\paragraph{On the symbols.}
A 1:1 salt, here CsCl, is taken to be fully dissociated. Its molality divided by $m^\circ=1$~mol/kg is the pure number $m$. The model is the Guggenheim--SIT equation for the mean activity coefficient on the molal scale,
\begin{equation}
\ln\gamma=-\frac{A\sqrt m}{1+B\sqrt m}+2\beta m ,
\label{eq:gamma}
\end{equation}
with pure numbers $A>0$, $B>0$ and $\beta$. The first term is the Debye--H\"uckel expression $-\ell\kappa/[2(1+\kappa a)]$ for charged hard spheres of contact distance $a$ in a continuum of relative permittivity $\varepsilon_r$. With the number density of each kind of ion set to $N_A\rho\,m^\circ m$, where $\rho$ is the solvent density, $\kappa=\kappa_0\sqrt m$ and, in SI units at the freezing temperature $T_0$ of the pure solvent,
\begin{equation}
\ell=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r k_BT_0},\quad
\kappa_0=\sqrt{8\pi\ell N_A\rho\,m^\circ},\quad
A=\frac{\ell\kappa_0}{2},\quad B=\kappa_0a .
\label{eq:AB}
\end{equation}
We call the choice $B=1$ Guggenheim's convention and $B=3/2$ the convention of specific ion interaction theory (SIT). In decadic logarithms the linear term is $\varepsilon_{\rm SIT}\,m$ with $\varepsilon_{\rm SIT}=2\beta/\ln 10$.

\paragraph{On what is given and what is sought.}
The solvent is a water-like model with assumed parameters: $T_0=273$~K, molar mass $M=18$~g/mol, enthalpy of fusion $\Delta H=6$~kJ/mol, $\rho=1000$~kg/m$^3$ and $\varepsilon_r=88$. They give $\ell=0.696$~nm, $\kappa_0=3.245$~nm$^{-1}$ and $A=1.128$. The following freezing point depressions $\theta=T_0-T$ are made for the exercise and rounded as data are.
\begin{center}
\begin{tabular}{ccc}
reading $i$ & molality (mol/kg) & $\theta_i$ (mK)\\ \hline
1 & 0.02 & 71.2\\
2 & 0.05 & 174.2\\
3 & 0.1 & 342.1\\
4 & 0.2 & 668.3
\end{tabular}
\end{center}
Each reading has an independent error of zero mean and standard uncertainty $u_\theta=0.1$~mK, rounding included. The molalities are taken as free of error. Sought are $B$, $\beta$ and the activity coefficient at 0.05~mol/kg, first from reading 2 alone and then from all four. Equation~\eqref{eq:gamma} is assumed to hold from infinite dilution to the highest molality, with $A$, $B$ and $\beta$ independent of temperature over the range of the readings. All inferred values belong to this model and these readings, and are not measured properties of CsCl solutions.

\paragraph{At the words ``by Gibbs--Duhem''.}
The freezing point responds to the solvent activity $a_w$, whereas Eq.~\eqref{eq:gamma} describes the salt. Define the osmotic coefficient $\phi$ by
\begin{equation}
\ln a_w=-2Mm^\circ m\,\phi ,
\label{eq:phidef}
\end{equation}
where the 2 counts the ions of a formula unit. At fixed temperature and pressure, $d\mu_w=RT\,d\ln a_w$ for the solvent and $d\mu_s=2RT\,d\ln(m\gamma)$ for the salt. There are $Mm^\circ m$ moles of salt per mole of solvent, so the Gibbs--Duhem relation reads $d\mu_w+Mm^\circ m\,d\mu_s=0$, or $d(m\phi)=dm+m\,d\ln\gamma$. Since $a_w=1$ at $m=0$, the product $m\phi$ vanishes there, and
\begin{equation}
\phi=1+\frac1m\int_0^m m'\,\frac{d\ln\gamma}{dm'}\,dm' .
\label{eq:GD}
\end{equation}
A term $m^p$ in $\ln\gamma$, with $p>0$, therefore enters $\phi$ multiplied by $p/(p+1)$. This turns $2\beta m$ into $\beta m$, and the limiting law $-A\sqrt m$ into $-A\sqrt m/3$.

\paragraph{Where $\sigma$ comes from.}
Put $t=B\sqrt{m'}$ and $y=B\sqrt m$. The first term of Eq.~\eqref{eq:gamma} becomes $-(A/B)\,t/(1+t)$, with differential $-(A/B)\,dt/(1+t)^2$. As $m'=t^2/B^2$, its contribution to Eq.~\eqref{eq:GD} is
\begin{equation}
-\frac{A}{B^3m}\int_0^y\frac{t^2\,dt}{(1+t)^2},\qquad
\frac{t^2}{(1+t)^2}=1-\frac{2}{1+t}+\frac{1}{(1+t)^2}.
\end{equation}
The three pieces integrate to $y$, $-2\ln(1+y)$ and $1-1/(1+y)$. With $1/(B^3m)=\sqrt m/y^3$ the result is
\begin{align}
\phi&=1-\frac A3\sqrt m\,\sigma(B\sqrt m)+\beta m ,
\label{eq:phi}\\
\sigma(y)&=\frac{3}{y^3}\left[1+y-\frac1{1+y}-2\ln(1+y)\right].
\label{eq:sigma}
\end{align}
The factor $y^{-3}$ causes no singularity. Substituting $t=yv$, and expanding for $y<1$, gives
\begin{equation}
\sigma(y)=3\int_0^1\frac{v^2\,dv}{(1+yv)^2}=1-\frac32y+\frac95y^2-2y^3+\dots ,
\label{eq:series}
\end{equation}
so $\sigma$ falls monotonically from $\sigma(0)=1$.

\paragraph{From the thermometer to $\phi$.}
Let the solid that separates be pure solvent, and let $\Delta H$ be independent of temperature. Equality of the solvent's chemical potential in solid and solution, with the Gibbs--Helmholtz equation, gives $d\ln a_w/dT=\Delta H/(RT^2)$ along the freezing curve. Integrating from $T_0$ to $T_0-\theta$,
\begin{equation}
\ln a_w=-\frac{\Delta H}{R}\left(\frac1{T_0-\theta}-\frac1{T_0}\right).
\end{equation}
Comparison with Eq.~\eqref{eq:phidef} yields
\begin{equation}
\phi=\frac{\theta}{2Km\,(1-\theta/T_0)},\qquad
K=\frac{RT_0^2Mm^\circ}{\Delta H}=1.859\ \mathrm{K}.
\label{eq:cryo}
\end{equation}
Differentiation with respect to $\theta$ carries the error of a reading into $\phi$, to first order:
\begin{equation}
u(\phi)=\frac{u_\theta}{2Km\,(1-\theta/T_0)^2}.
\label{eq:uphi}
\end{equation}
Reading 2 gives $\phi=0.93766\pm0.00054$; here and below $\pm$ marks a standard uncertainty. Dropping the factor $1-\theta/T_0$ from Eq.~\eqref{eq:cryo} would lower this value by $\phi\,\theta/T_0$, which is 1.1 times its uncertainty, so the factor is kept.

\paragraph{What one reading determines.}
Solving Eq.~\eqref{eq:phi} for $\beta$ assigns to each reading the function
\begin{equation}
z_i(B)=\frac{\phi_i-1+\tfrac13A\sqrt{m_i}\,\sigma(B\sqrt{m_i})}{m_i},\qquad
u(z_i)=\frac{u(\phi_i)}{m_i}.
\label{eq:z}
\end{equation}
For every $B>0$ the choice $\beta=z_i(B)$ reproduces reading $i$, so one reading fixes a curve in the $(B,\beta)$ plane. At given $u_\theta$ and $\theta\ll T_0$, the uncertainty $u(z_i)$ grows on dilution as $m_i^{-2}$: one power comes from converting $\theta$ to $\phi$, the other from extracting the coefficient of $m$.

In Guggenheim's convention reading 2 gives $\beta=-0.008\pm0.011$. In the SIT convention it gives $\beta=-0.164\pm0.011$, or $\varepsilon_{\rm SIT}=-0.142\pm0.009$. The two values of $\beta$ differ by 14 times their uncertainty. A value of $\beta$ thus has to be quoted together with its $B$.

\paragraph{Why $B$ and $\beta$ trade against each other.}
Inserting Eq.~\eqref{eq:series} into Eq.~\eqref{eq:phi},
\begin{equation}
\phi=1-\frac A3\sqrt m+\left(\beta+\frac{AB}{2}\right)m-\frac35AB^2m^{3/2}+\dots
\end{equation}
At order $m$ the unknowns appear in the single combination $\beta+AB/2$, and they first separate at order $m^{3/2}$. For any $y$, the slope of the curve of Eq.~\eqref{eq:z} is $dz_i/dB=-h_i$, where $h_i$ is the value at $m_i$ of
\begin{equation}
h=\frac1m\frac{\partial\phi}{\partial B}
=2A\int_0^1\frac{v^3\,dv}{(1+yv)^3}
=\frac Ay\left[\sigma(y)-\frac1{(1+y)^2}\right].
\label{eq:h}
\end{equation}
The integral follows by differentiating Eq.~\eqref{eq:series}, and the closed form from $d(y^3\sigma)/dy=3y^2/(1+y)^2$. The integral shows that $h$ is positive and strictly decreasing in $m$; for small $y$ it is $A/2-6Ay/5+\dots$ Curves belonging to different molalities therefore have different slopes at every $B$ and cross at most once.

\paragraph{Why $\gamma$ depends less on the convention.}
At fixed $A$, changes of the parameters alter Eq.~\eqref{eq:gamma} by
\begin{equation}
\delta\ln\gamma=\frac{Am}{(1+y)^2}\,\delta B+2m\,\delta\beta .
\label{eq:dgamma}
\end{equation}
Along the curve of a reading taken at the same molality, $\delta\beta=-h\,\delta B$, and so
\begin{equation}
\frac{d\ln\gamma}{dB}=m\left[\frac{A}{(1+y)^2}-2h\right]=\frac25ABm^{3/2}+\dots
\end{equation}
The terms of order $m$ cancel. Reading 2 gives $\ln\gamma=-0.2070$ in Guggenheim's convention and $-0.2053$ in the SIT convention, each with uncertainty $2m\,u(z_2)=0.0011$. The two differ by 0.0017, although their terms $2\beta m$ differ by 0.0156.

\paragraph{Inverting all four readings.}
With weights $w_i=1/u(z_i)^2$, minimise
\begin{equation}
\chi^2(B,\beta)=\sum_iw_i\,[z_i(B)-\beta]^2 .
\end{equation}
Write $W=\sum_iw_i$, and let a bar denote the weighted mean, as in $\bar z=\sum_iw_iz_i/W$. Setting the derivatives with respect to $\beta$ and $B$ to zero gives
\begin{equation}
\beta=\bar z(B),\qquad \sum_iw_i\,[z_i(B)-\bar z(B)]\,h_i(B)=0 .
\label{eq:normal}
\end{equation}
The second equation contains the one unknown $B$. Its root between $1/2$ and 2 is $B=1.192$, and the first equation then gives $\beta=-0.0582$. The table lists the quantities at this solution, with residuals $r_i=(z_i-\beta)/u(z_i)$.
\begin{center}
\begin{tabular}{cccccc}
$i$ & $\phi_i$ & $z_i$ & $u(z_i)$ & $h_i$ & $r_i$\\ \hline
1 & 0.95775 & $-0.0109$ & 0.0673 & 0.3874 & $0.70$\\
2 & 0.93766 & $-0.0717$ & 0.0108 & 0.3186 & $-1.25$\\
3 & 0.92127 & $-0.0568$ & 0.0027 & 0.2597 & $0.53$\\
4 & 0.90094 & $-0.0583$ & 0.0007 & 0.1994 & $-0.06$
\end{tabular}
\end{center}
The minimum is $\chi^2=2.3$, with two degrees of freedom. At 0.05~mol/kg, Eqs.~\eqref{eq:phi} and \eqref{eq:cryo} return a depression of 174.32~mK.

\paragraph{How the errors of the readings pass through.}
Hold the weights fixed and linearise $z_i(B)$ about the solution. Errors $\delta z_i$ in the data and shifts of the parameters then change the difference $z_i-\beta$ by $\delta z_i-h_i\,\delta B-\delta\beta$. For Eq.~\eqref{eq:normal} to remain satisfied, the sums of these changes with weights $w_i$ and with weights $w_ih_i$ must both vanish. Solving the two linear equations gives
\begin{equation}
\delta B=\frac1S\sum_iw_i(h_i-\bar h)\,\delta z_i,\qquad
\delta\beta=\overline{\delta z}-\bar h\,\delta B,
\label{eq:response}
\end{equation}
where $S=\sum_iw_i(h_i-\bar h)^2$. By the monotonicity of $h$, $S$ is positive as soon as two molalities differ.

For independent errors, $\langle\delta z_i\,\delta z_j\rangle=\delta_{ij}/w_i$. Hence $\overline{\delta z}$ has variance $1/W$ and $\delta B$ has variance $1/S$. Their covariance is proportional to $\sum_iw_i(h_i-\bar h)$, which is zero. It follows that
\begin{equation}
u(B)^2=\frac1S,\qquad
u(\beta)^2=\frac1W+\frac{\bar h^2}{S},\qquad
\operatorname{cov}(B,\beta)=-\frac{\bar h}{S}.
\label{eq:cov}
\end{equation}
Here $\bar h=0.2034$ and $S=593$, so that
\begin{equation}
B=1.19\pm0.04,\qquad \beta=-0.058\pm0.008,
\end{equation}
with correlation coefficient $-0.997$. By Eq.~\eqref{eq:AB} the model's contact distance is $a=0.367\pm0.013$~nm. The combination $\beta+\bar hB$, with $\bar h$ held at its fitted value, has the error $\overline{\delta z}$ and equals $0.1842\pm0.0007$. Its uncertainty $W^{-1/2}$ is also that of $\beta$ at a prescribed $B$; freeing $B$ multiplies this by 13.

\paragraph{Whether the readings tell the conventions apart.}
In the linearised model, displacing $B$ by $\delta B$ and refitting $\beta$ raises $\chi^2$ by $S\,\delta B^2$, which is 9 at three standard uncertainties. Without linearising, the fits with $B=1$ and $B=3/2$ have $\chi^2=24$ and $58$. Both exceed the minimum by more than 9, so the four readings reject both conventions at this level, although reading 2 alone is reproduced by either.

The curves of the two most precise readings, 3 and 4, cross close to the fitted $B=1.19$ and lie apart at both $B=1$ and $B=3/2$, as the plot of $\beta=z_i(B)$ for all four readings at $A=1.128$ shows. Each curve falls with slope $-h_i$, and because these two slopes differ little, the crossing fixes $B$ and $\beta$ separately much less well than the combination $\beta+\bar hB$. At the fitted $B$ the curve of reading 1 lies above the others, but by less than its uncertainty $u(z_1)=0.067$.

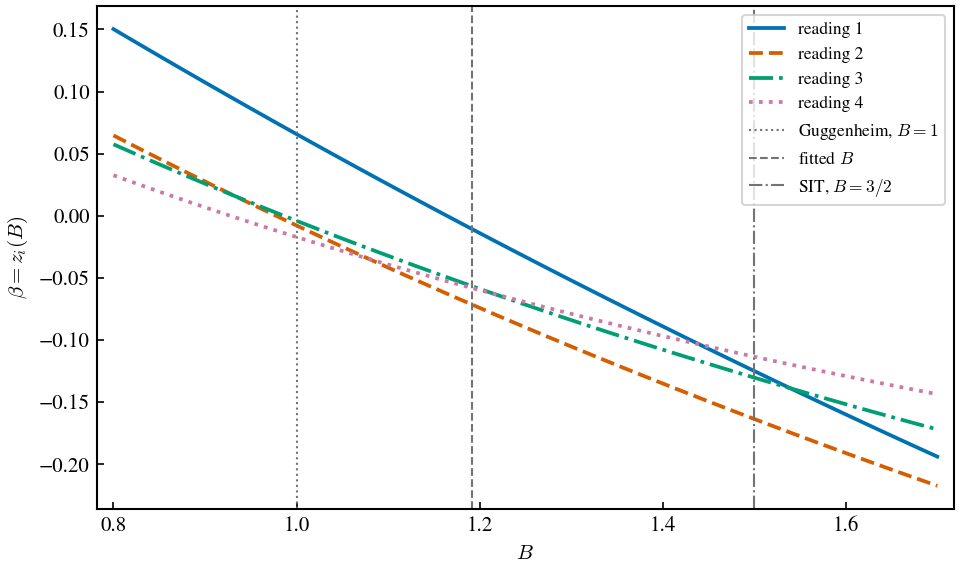

Dilution removes this power. Multiply all molalities by $\lambda$ at fixed $u_\theta$. As $\lambda\to0$, the weights scale as $\lambda^4$ and the differences $h_i-\bar h$ as $\lambda^{1/2}$. Thus $S\propto\lambda^5$, and $u(B)$ grows as $\lambda^{-5/2}$.

\paragraph{The covariance belongs in the error of $\gamma$.}
Substituting $\delta\beta$ from Eq.~\eqref{eq:response} into Eq.~\eqref{eq:dgamma} expresses $\delta\ln\gamma$ through the uncorrelated errors $\overline{\delta z}$ and $\delta B$. Their variances add:
\begin{equation}
u(\ln\gamma)^2=m^2\left\{\frac4W+\frac1S\left[\frac{A}{(1+y)^2}-2\bar h\right]^2\right\}.
\label{eq:ugamma}
\end{equation}
At 0.05~mol/kg this gives $\ln\gamma=-0.2050\pm0.0006$, or $\gamma=0.8146\pm0.0005$. Treating $B$ and $\beta$ as independent in Eq.~\eqref{eq:dgamma} would overstate the uncertainty by a factor of 2.7.

\paragraph{Errors common to all readings.}
Equation~\eqref{eq:response} does not require independence, so it also carries errors in the quantities used to reduce the data. A thermometer offset $\delta\theta$, an error $\delta K$ and an error $\delta A$ produce, by Eqs.~\eqref{eq:cryo} and \eqref{eq:z},
\begin{equation}
\delta z_i=u(z_i)\,\frac{\delta\theta}{u_\theta}
-\frac{\phi_i}{m_i}\,\frac{\delta K}{K}
+\frac{\sigma(B\sqrt{m_i})}{3\sqrt{m_i}}\,\delta A .
\end{equation}
An error in $A$ also adds the direct term $-\sqrt m\,\delta A/(1+y)$ to Eq.~\eqref{eq:dgamma}. The first-order shifts for three trial errors are as follows, with $\ln\gamma$ taken at 0.05~mol/kg.
\begin{center}
\begin{tabular}{lccc}
trial error & $\delta B$ & $\delta\beta$ & $\delta\ln\gamma$\\ \hline
every $\theta_i$ high by 0.1~mK & $0.048$ & $-0.0089$ & $0.0008$\\
$K$ high by 0.1\,\% & $-0.088$ & $0.0131$ & $-0.0018$\\
$A$ high by 1\,\% & $0.052$ & $-0.0060$ & $-0.0008$
\end{tabular}
\end{center}
The shift of $B$ in the second row is larger than $u(B)$. For such shifts to stay below the uncertainty that the scatter of the readings gives to $B$, the constant $K$ must be known to 0.047\,\%, the slope $A$ to 0.79\,\% and the zero of the thermometer to 0.086~mK.